# Tight-binding velocity and the Bloch phase convention

## The model and its two Bloch forms

**Student:** I can Fourier transform a tight-binding Hamiltonian with or without the orbital positions in the phases. The two matrices have the same eigenvalues but different derivatives. If the velocity is $\nabla_{\mathbf k}H/\hbar$, one crystal seems to have two velocities.

**Lecturer:** Then we must derive the velocity instead of assuming that formula. Label an orbital by $j=(\mathbf R,a)$, where $\mathbf R$ is a lattice vector and $a$ counts the finitely many orbitals of a cell. The orbital sits at $\mathbf r_j=\mathbf R+\boldsymbol\tau_a$, with $\boldsymbol\tau_a$ its basis vector. We take three premises.

1. The orbitals are orthonormal, and the electron moves in the space they span.
2. The one-electron Hamiltonian is Hermitian, time independent, lattice periodic and of finite range. Its elements are $H_{jl}$, or $h_{ab}(\mathbf R)=\langle\mathbf 0a|H|\mathbf Rb\rangle$.
3. Position is diagonal: $\langle j|\hat{\mathbf r}|l\rangle=\mathbf r_j\delta_{jl}$.

**Student:** None of these mentions a phase convention.

**Lecturer:** It enters when we write the site amplitudes of a Bloch wave. Convention I includes the basis vectors in the phase, and convention II gives a whole cell one phase:

$$c_{\mathbf Ra}=u^{\rm I}_a\,e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_a)}=u^{\rm II}_a\,e^{i\mathbf k\cdot\mathbf R}.\tag{1}$$

Let $H$ act on these amplitudes and divide out the phase of the receiving site. It then acts on the column $u$ through the matrix

$$H^{\rm I}_{ab}=\sum_{\mathbf R}h_{ab}(\mathbf R)\,e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_b-\boldsymbol\tau_a)}\quad\text{or}\quad H^{\rm II}_{ab}=\sum_{\mathbf R}h_{ab}(\mathbf R)\,e^{i\mathbf k\cdot\mathbf R}.\tag{2}$$

The same rule transforms any lattice-periodic operator. Let $\boldsymbol\tau$ be the diagonal matrix of the basis vectors, and put $U(\mathbf k)=e^{i\mathbf k\cdot\boldsymbol\tau}$. Then

$$u^{\rm II}=Uu^{\rm I},\qquad H^{\rm II}=UH^{\rm I}U^\dagger,\tag{3}$$

so both matrices have the same bands $E_n(\mathbf k)$. I write $u_n$ for the orthonormal eigenvectors of $H^{\rm II}$, and $O_{mn}=u_m^\dagger Ou_n$ for the band elements of a matrix $O$ in that convention.

## First derivation: the equation of motion

**Lecturer:** Define the velocity as the operator whose expectation value is the rate of change of the mean position. The Schrödinger equation gives $d\langle\hat{\mathbf r}\rangle/dt=(i/\hbar)\langle[H,\hat{\mathbf r}]\rangle$, so $\mathbf v=(i/\hbar)[H,\hat{\mathbf r}]$. Insert the complete set of orbitals between the factors. By premise 3, $(H\hat{\mathbf r})_{jl}=H_{jl}\mathbf r_l$ and $(\hat{\mathbf r}H)_{jl}=\mathbf r_jH_{jl}$. Hence

$$\mathbf v_{jl}=\frac{i}{\hbar}H_{jl}\,(\mathbf r_l-\mathbf r_j).\tag{4}$$

Each hopping is weighted by its bond vector, and the on-site energies drop out.

**Student:** I object. Position is unbounded and is not lattice periodic, and a Bloch wave has no mean position. How can you use this for bands?

**Lecturer:** We evaluate the commutator on normalisable wave packets with finite $\langle\hat{\mathbf r}^2\rangle$. The result (4) contains differences of positions, which a lattice translation leaves unchanged. The range of $H$ is finite, so $\mathbf v$ is also bounded. We can therefore apply rule (2) to $\mathbf v$ without applying it to $\hat{\mathbf r}$.

The bond from $(\mathbf 0,a)$ to $(\mathbf R,b)$ has the vector $\mathbf R+\boldsymbol\tau_b-\boldsymbol\tau_a$. In convention I this gives

$$\hbar\mathbf v^{\rm I}_{ab}=\sum_{\mathbf R}i(\mathbf R+\boldsymbol\tau_b-\boldsymbol\tau_a)\,h_{ab}(\mathbf R)\,e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_b-\boldsymbol\tau_a)}=\nabla_{\mathbf k}H^{\rm I}_{ab}.\tag{5}$$

The vector in the prefactor is the vector in the exponent, so the gradient produces all of it. In convention II the prefactor is the same, but the exponent is $i\mathbf k\cdot\mathbf R$. The gradient supplies $i\mathbf R$, and the rest stays behind:

$$\hbar\mathbf v^{\rm II}_{ab}=\nabla_{\mathbf k}H^{\rm II}_{ab}+i(\boldsymbol\tau_b-\boldsymbol\tau_a)H^{\rm II}_{ab}.\tag{6}$$

As a matrix, the extra term is $i[H^{\rm II},\boldsymbol\tau]$.

**Student:** But the conventions differ by a unitary transformation. That should leave the physics alone.

**Lecturer:** It does. The gradient fails to transform like an operator because $U$ depends on $\mathbf k$. Differentiate (3), using $\nabla_{\mathbf k}U=i\boldsymbol\tau U$:

$$\nabla_{\mathbf k}H^{\rm II}=U(\nabla_{\mathbf k}H^{\rm I})U^\dagger-i[H^{\rm II},\boldsymbol\tau].$$

The extra term in (6) cancels this last commutator, leaving $\mathbf v^{\rm II}=U\mathbf v^{\rm I}U^\dagger$. Equations (5) and (6) thus have identical band elements, provided each is used with the eigenvectors of its own convention.

**Student:** Yet if I drop the extra term, I still get the slope of the band. Why should I keep it?

**Lecturer:** Take (6) between $u_m^\dagger$ and $u_n$. In the commutator, $H^{\rm II}$ gives $E_m$ acting to the left and $E_n$ acting to the right:

$$\hbar\mathbf v_{mn}=(\nabla_{\mathbf k}H^{\rm II})_{mn}+i(E_m-E_n)\,\boldsymbol\tau_{mn}.\tag{7}$$

For $m=n$ the last term vanishes, and for a nondegenerate band the Hellmann–Feynman theorem gives $\hbar\mathbf v_{nn}=\nabla_{\mathbf k}E_n$. A check of the slope therefore cannot detect the omission. Between bands, the bare gradient of $H^{\rm II}$ is wrong whenever $E_m\ne E_n$ and $\boldsymbol\tau_{mn}\ne0$.

## Second derivation: the work done by a field

**Student:** All of that rests on one commutator. Can you obtain the result without following the mean position?

**Lecturer:** We can follow the energy. Apply a uniform electric field $\boldsymbol{\mathcal E}(t)$ to a carrier of charge $q$, with $q=-e$ for an electron. By premise 3 the field adds $-q\boldsymbol{\mathcal E}\cdot\mathbf r_j$ to each site energy:

$$i\hbar\dot c_j=\sum_lH_{jl}c_l-q\boldsymbol{\mathcal E}\cdot\mathbf r_j\,c_j.\tag{8}$$

Let $W=c^\dagger Hc$ be the energy of a normalised state without the field term. This time, define the velocity by requiring that power equal force times velocity, for every state and every field:

$$\dot W=q\boldsymbol{\mathcal E}\cdot\langle\mathbf v\rangle.\tag{9}$$

**Student:** Your potential grows across the crystal and destroys the periodicity. You have lost the Bloch waves.

**Lecturer:** A gauge transformation restores them. Put

$$c_j=e^{i\boldsymbol\kappa\cdot\mathbf r_j}f_j,\qquad\boldsymbol\kappa(t)=\frac q\hbar\int_0^t\boldsymbol{\mathcal E}(t')\,dt'.$$

On the left of (8), differentiating the phase gives $-\hbar\dot{\boldsymbol\kappa}\cdot\mathbf r_jc_j=-q\boldsymbol{\mathcal E}\cdot\mathbf r_jc_j$, which cancels the potential on the right. What remains is

$$i\hbar\dot f=\mathcal H(\boldsymbol\kappa)f,\qquad\mathcal H_{jl}(\boldsymbol\kappa)=H_{jl}\,e^{i\boldsymbol\kappa\cdot(\mathbf r_l-\mathbf r_j)}.\tag{10}$$

These are the Peierls phases for the vector potential $\mathbf A=-\hbar\boldsymbol\kappa/q$. They contain bond vectors, so $\mathcal H$ is lattice periodic.

In the new amplitudes $W=f^\dagger\mathcal Hf$. Its time derivative has three terms. The two containing $\dot f^\dagger$ and $\dot f$ equal $\pm(i/\hbar)f^\dagger\mathcal H^2f$ and cancel. The third is

$$\dot W=\dot{\boldsymbol\kappa}\cdot f^\dagger(\nabla_{\boldsymbol\kappa}\mathcal H)f=q\boldsymbol{\mathcal E}\cdot\frac1\hbar f^\dagger(\nabla_{\boldsymbol\kappa}\mathcal H)f.$$

Compare this with (9) at $t=0$, where $\boldsymbol\kappa=0$ and $f=c$. The initial state and the field are arbitrary, and a Hermitian operator is fixed by its expectation values. Therefore

$$\hbar\mathbf v=\nabla_{\boldsymbol\kappa}\mathcal H\big|_{\boldsymbol\kappa=0}.\tag{11}$$

Differentiating the phase in (10) gives $\hbar\mathbf v_{jl}=iH_{jl}(\mathbf r_l-\mathbf r_j)$, which is (4).

**Student:** Then I have caught you. A field shifts $\mathbf k$ to $\mathbf k+\boldsymbol\kappa$, so your derivative is a gradient in $\mathbf k$ in either convention.

**Lecturer:** Test that by applying rule (2) to $\mathcal H$. In convention I the Bloch phase and the Peierls phase contain the same vector, and they merge:

$$\mathcal H^{\rm I}(\mathbf k;\boldsymbol\kappa)=H^{\rm I}(\mathbf k+\boldsymbol\kappa).$$

Here the field is a pure shift, and (11) gives (5). In convention II, the part of the Peierls phase that contains the basis vectors has no Bloch phase to merge with:

$$\mathcal H^{\rm II}_{ab}(\mathbf k;\boldsymbol\kappa)=e^{i\boldsymbol\kappa\cdot(\boldsymbol\tau_b-\boldsymbol\tau_a)}H^{\rm II}_{ab}(\mathbf k+\boldsymbol\kappa).\tag{12}$$

The product rule at $\boldsymbol\kappa=0$ gives both terms of (6). Shifting $\mathbf k$ without the prefactor amounts to using the potential $-q\boldsymbol{\mathcal E}\cdot\mathbf R$ for every orbital of a cell. That omits the potential drop inside the cell.

**Student:** And does this route explain why the band slopes survive the omission?

**Lecturer:** Equation (12) says $\mathcal H^{\rm II}=U^\dagger(\boldsymbol\kappa)H^{\rm II}(\mathbf k+\boldsymbol\kappa)U(\boldsymbol\kappa)$. Its eigenvalues are $E_n(\mathbf k+\boldsymbol\kappa)$, with or without the prefactor. Its eigenvectors, however, are $w_n=U^\dagger(\boldsymbol\kappa)u_n(\mathbf k+\boldsymbol\kappa)$. Take nondegenerate bands, with eigenvectors chosen differentiable in $\mathbf k$. At $\boldsymbol\kappa=0$ we have $\nabla_{\boldsymbol\kappa}w_n=(\nabla_{\mathbf k}-i\boldsymbol\tau)u_n$. Differentiate $\mathcal H^{\rm II}w_n=E_nw_n$ and multiply by $u_m^\dagger$:

$$\hbar\mathbf v_{mn}=\delta_{mn}\nabla_{\mathbf k}E_n+(E_n-E_m)\,u_m^\dagger(\nabla_{\mathbf k}-i\boldsymbol\tau)u_n.\tag{13}$$

The same steps applied to $H^{\rm II}u_n=E_nu_n$ show that $(\nabla_{\mathbf k}H^{\rm II})_{mn}$ is this expression without $\boldsymbol\tau$. The difference is $i(E_m-E_n)\boldsymbol\tau_{mn}$, which is (7). Diagonal elements come from the eigenvalues, which the prefactor preserves. Interband elements come from the eigenvectors, which it changes.

The interband elements also govern absorption. To first order in $\boldsymbol\kappa$, $\mathcal H=H+\hbar\boldsymbol\kappa\cdot\mathbf v$. For a weak oscillating field, Fermi's golden rule then makes the rate of a transition at given $\mathbf k$ proportional to the squared modulus of the component of $\mathbf v_{mn}$ along the field.

## A dimerised chain at the zone edge

**Student:** Show me a case in which the omission changes a number.

**Lecturer:** Take a model one-dimensional semiconductor, a dimerised chain with one orbital per site. The sites may stand for a row of dangling bonds on a semiconductor surface or for the carbon $\pi$ orbitals of polyacetylene. Set the on-site energies to zero and let the hoppings alternate between $-t_1$ and $-t_2$, with $t_1>t_2>0$. The two bonds project onto the chain axis with lengths $d_1$ and $d_2$, so the period is $L=d_1+d_2$. Velocities are taken along that axis.

Put the strong bond inside the cell, with $\tau_A=0$ and $\tau_B=d_1$. Then $h_{AB}(0)=-t_1$ and $h_{AB}(-L)=-t_2$, and (2) gives

$$H^{\rm I}_{AB}=-t_1e^{ikd_1}-t_2e^{-ikd_2},\qquad H^{\rm II}_{AB}=-t_1-t_2e^{-ikL}.$$

The bands are

$$E_\pm=\pm\sqrt{t_1^2+t_2^2+2t_1t_2\cos kL}.\tag{14}$$

At the zone edge, $k=\pi/L$, we have $H^{\rm II}_{AB}=-(t_1-t_2)$ and a gap $E_g=2(t_1-t_2)$. The valence eigenvector is $u_-=(1,1)^T/\sqrt2$ and the conduction eigenvector is $u_+=(1,-1)^T/\sqrt2$.

There $\partial_kH^{\rm II}_{AB}=-iLt_2$, and the $BA$ element is its complex conjugate, so $(\partial_kH^{\rm II})_{+-}=-iLt_2$. Also $\tau_{+-}=-d_1/2$. Equation (7) gives

$$\hbar v_{+-}=-iLt_2-i(t_1-t_2)d_1=-i(t_1d_1+t_2d_2).\tag{15}$$

The diagonal elements vanish at this point, as do the slopes of (14).

**Student:** Does convention I reach that with no correction?

**Lecturer:** At the zone edge $\partial_kH^{\rm I}_{AB}=-i(t_1d_1+t_2d_2)e^{i\pi d_1/L}$. By (3), the eigenvectors in that convention are $(1,\mp e^{-i\pi d_1/L})^T/\sqrt2$, with the upper sign for the conduction band. Their phases cancel the phase of the derivative, and (15) follows.

The field route agrees too. At the zone edge (12) reads $\mathcal H^{\rm II}_{AB}=-t_1e^{i\kappa d_1}+t_2e^{-i\kappa d_2}$, whose derivative at $\kappa=0$ is $-i(t_1d_1+t_2d_2)$.

**Student:** I could still prefer $Lt_2$. What rules it out, apart from your definitions?

**Lecturer:** Redraw the cell so that it contains the weak bond. The chain is unchanged, but the indexes 1 and 2 exchange roles. The bare gradient now has the modulus $Lt_1$, whereas $t_1d_1+t_2d_2$ is symmetric under the exchange. A transition rate cannot depend on where we draw a cell boundary. The correct modulus is the mean of the two bare values with weights $d_2/L$ for $Lt_2$ and $d_1/L$ for $Lt_1$, so it lies between them.

For numbers, assume $t_1$ = 3.0 eV, $t_2$ = 2.2 eV, $d_1$ = 1.2 Å and $d_2$ = 1.3 Å. These are model parameters, and the results belong to the model. The period is 2.50 Å, the gap is 1.60 eV, and the interband velocity has the modulus 9.81 × 10⁵ m/s. The last column below gives the golden-rule rate relative to the correct one.

| Calculation | Modulus | Value (eV Å) | Relative rate |
|---|---|---|---|
| Equation (5) or (6), either cell | $t_1d_1+t_2d_2$ | 6.46 | 1 |
| Bare gradient of $H^{\rm II}$, strong bond inside | $Lt_2$ | 5.50 | 0.725 |
| Bare gradient of $H^{\rm II}$, weak bond inside | $Lt_1$ | 7.50 | 1.35 |

**Student:** I want a check that uses no Bloch phases at all.

**Lecturer:** Close two cells into a ring of four sites, and let each bond keep its displacement along the chain in (4). The ring admits $k=0$ and $k=\pi/L$, so its two middle levels are the zone-edge states. Diagonalising it in the site basis gives 6.46 eV Å for the modulus of $\hbar v$ between them, in agreement with (15).

Or set $t_2=0$, so that the chain falls into separate dimers. Each has a level spacing $2t_1$ and a position element of modulus $d_1/2$ between its bonding and antibonding states. Their product gives $\hbar|v_{+-}|=t_1d_1$, again as in (15). With the dimer inside the cell, $H^{\rm II}$ is then independent of $k$. Its bare gradient would forbid a transition whose dipole moment is nonzero.

How large is the error away from the zone edge? The plot follows $\hbar|v_{+-}|$ from $k=0$ to $\pi/L$, together with the modulus of the bare gradient of $H^{\rm II}$ for both cells, again with $t_1$ = 3.0 eV, $t_2$ = 2.2 eV, $d_1$ = 1.2 Å and $d_2$ = 1.3 Å. The correct element falls to 0.74 eV Å at the zone centre, where the bare gradients give 5.50 and 7.50 eV Å, and with the strong bond inside the cell the bare gradient even forbids the allowed transition at $kL/\pi$ = 0.76.

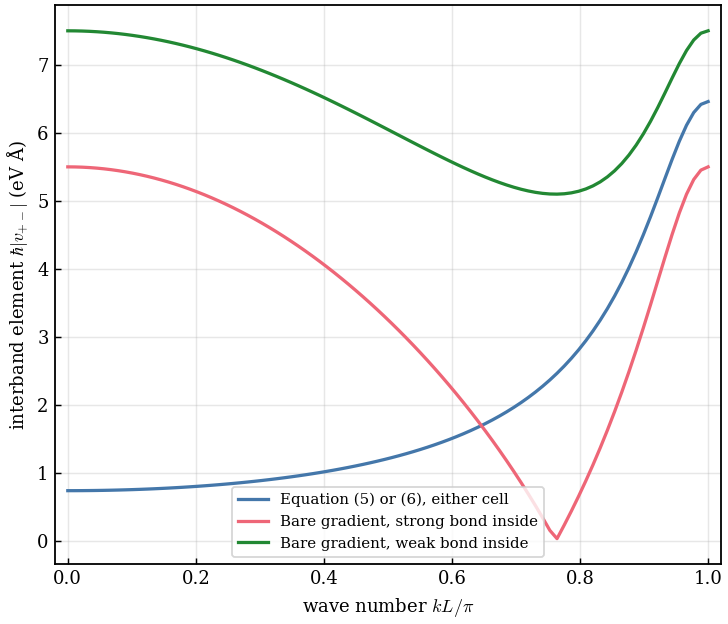

## What each route assumes

**Student:** You used different definitions of velocity. What did each derivation need?

**Lecturer:** The first defines velocity as the rate of change of the mean position. It uses orthonormality to multiply operators as matrices, and premise 3 to reduce the commutator to bond vectors. It needs wave packets on which position is defined, and the periodicity and finite range of $H$ to pass to Bloch waves. It needs no field. Equation (7) holds at degeneracies as well, since no eigenvector was differentiated to obtain it.

The second defines velocity through the power (9). It needs a uniform classical field that enters through the site energies in (8), leaving the orbitals, their positions and the $H_{jl}$ fixed. Orthonormality is what keeps an overlap matrix out of (8). Premise 3 is what allows one phase per site to remove the potential, so the Peierls phases are a consequence of the premises. Equations (10) to (12) need no weak-field expansion; that entered with the golden rule. Equation (13) additionally needs nondegenerate bands and differentiable eigenvectors.

**Student:** If two independent routes agree, haven't you shown that position is diagonal?

**Lecturer:** No, because both take it as a premise. For any position operator, evolution under $H-q\boldsymbol{\mathcal E}\cdot\hat{\mathbf r}$ gives $\dot W=q\boldsymbol{\mathcal E}\cdot(i/\hbar)\langle[H,\hat{\mathbf r}]\rangle$. The two definitions therefore agree whether or not premise 3 holds.

Suppose the orbitals are Wannier functions with centres $\mathbf r_j$, and position has an additional lattice-periodic, off-diagonal part $\boldsymbol\xi$ of finite range. In the first route, $\hbar\mathbf v$ gains $i[H,\boldsymbol\xi]$. In the second, the coupling $-q\boldsymbol{\mathcal E}\cdot\boldsymbol\xi$ survives the site phases and contributes the same operator through the power. The band elements gain $i(E_m-E_n)\boldsymbol\xi_{mn}$. Band slopes are unaffected, but (5) and (6) both need this further term between bands.

**Student:** Then even a perfect fit to first-principles bands does not fix the interband velocity.

**Lecturer:** It does not, and the chain proves it. Hold $t_1$, $t_2$ and $L$ fixed and move site $B$ by $\delta$ along the axis, so that $d_1$ grows by $\delta$ and $d_2$ shrinks by $\delta$. The bands (14) are unchanged at every $k$, while by (15) $\hbar|v_{+-}|$ changes by $(t_1-t_2)\delta$. The interband velocity requires the position matrix as well as the Hamiltonian, and under premise 3 that matrix is given by the sites $\mathbf R+\boldsymbol\tau_a$.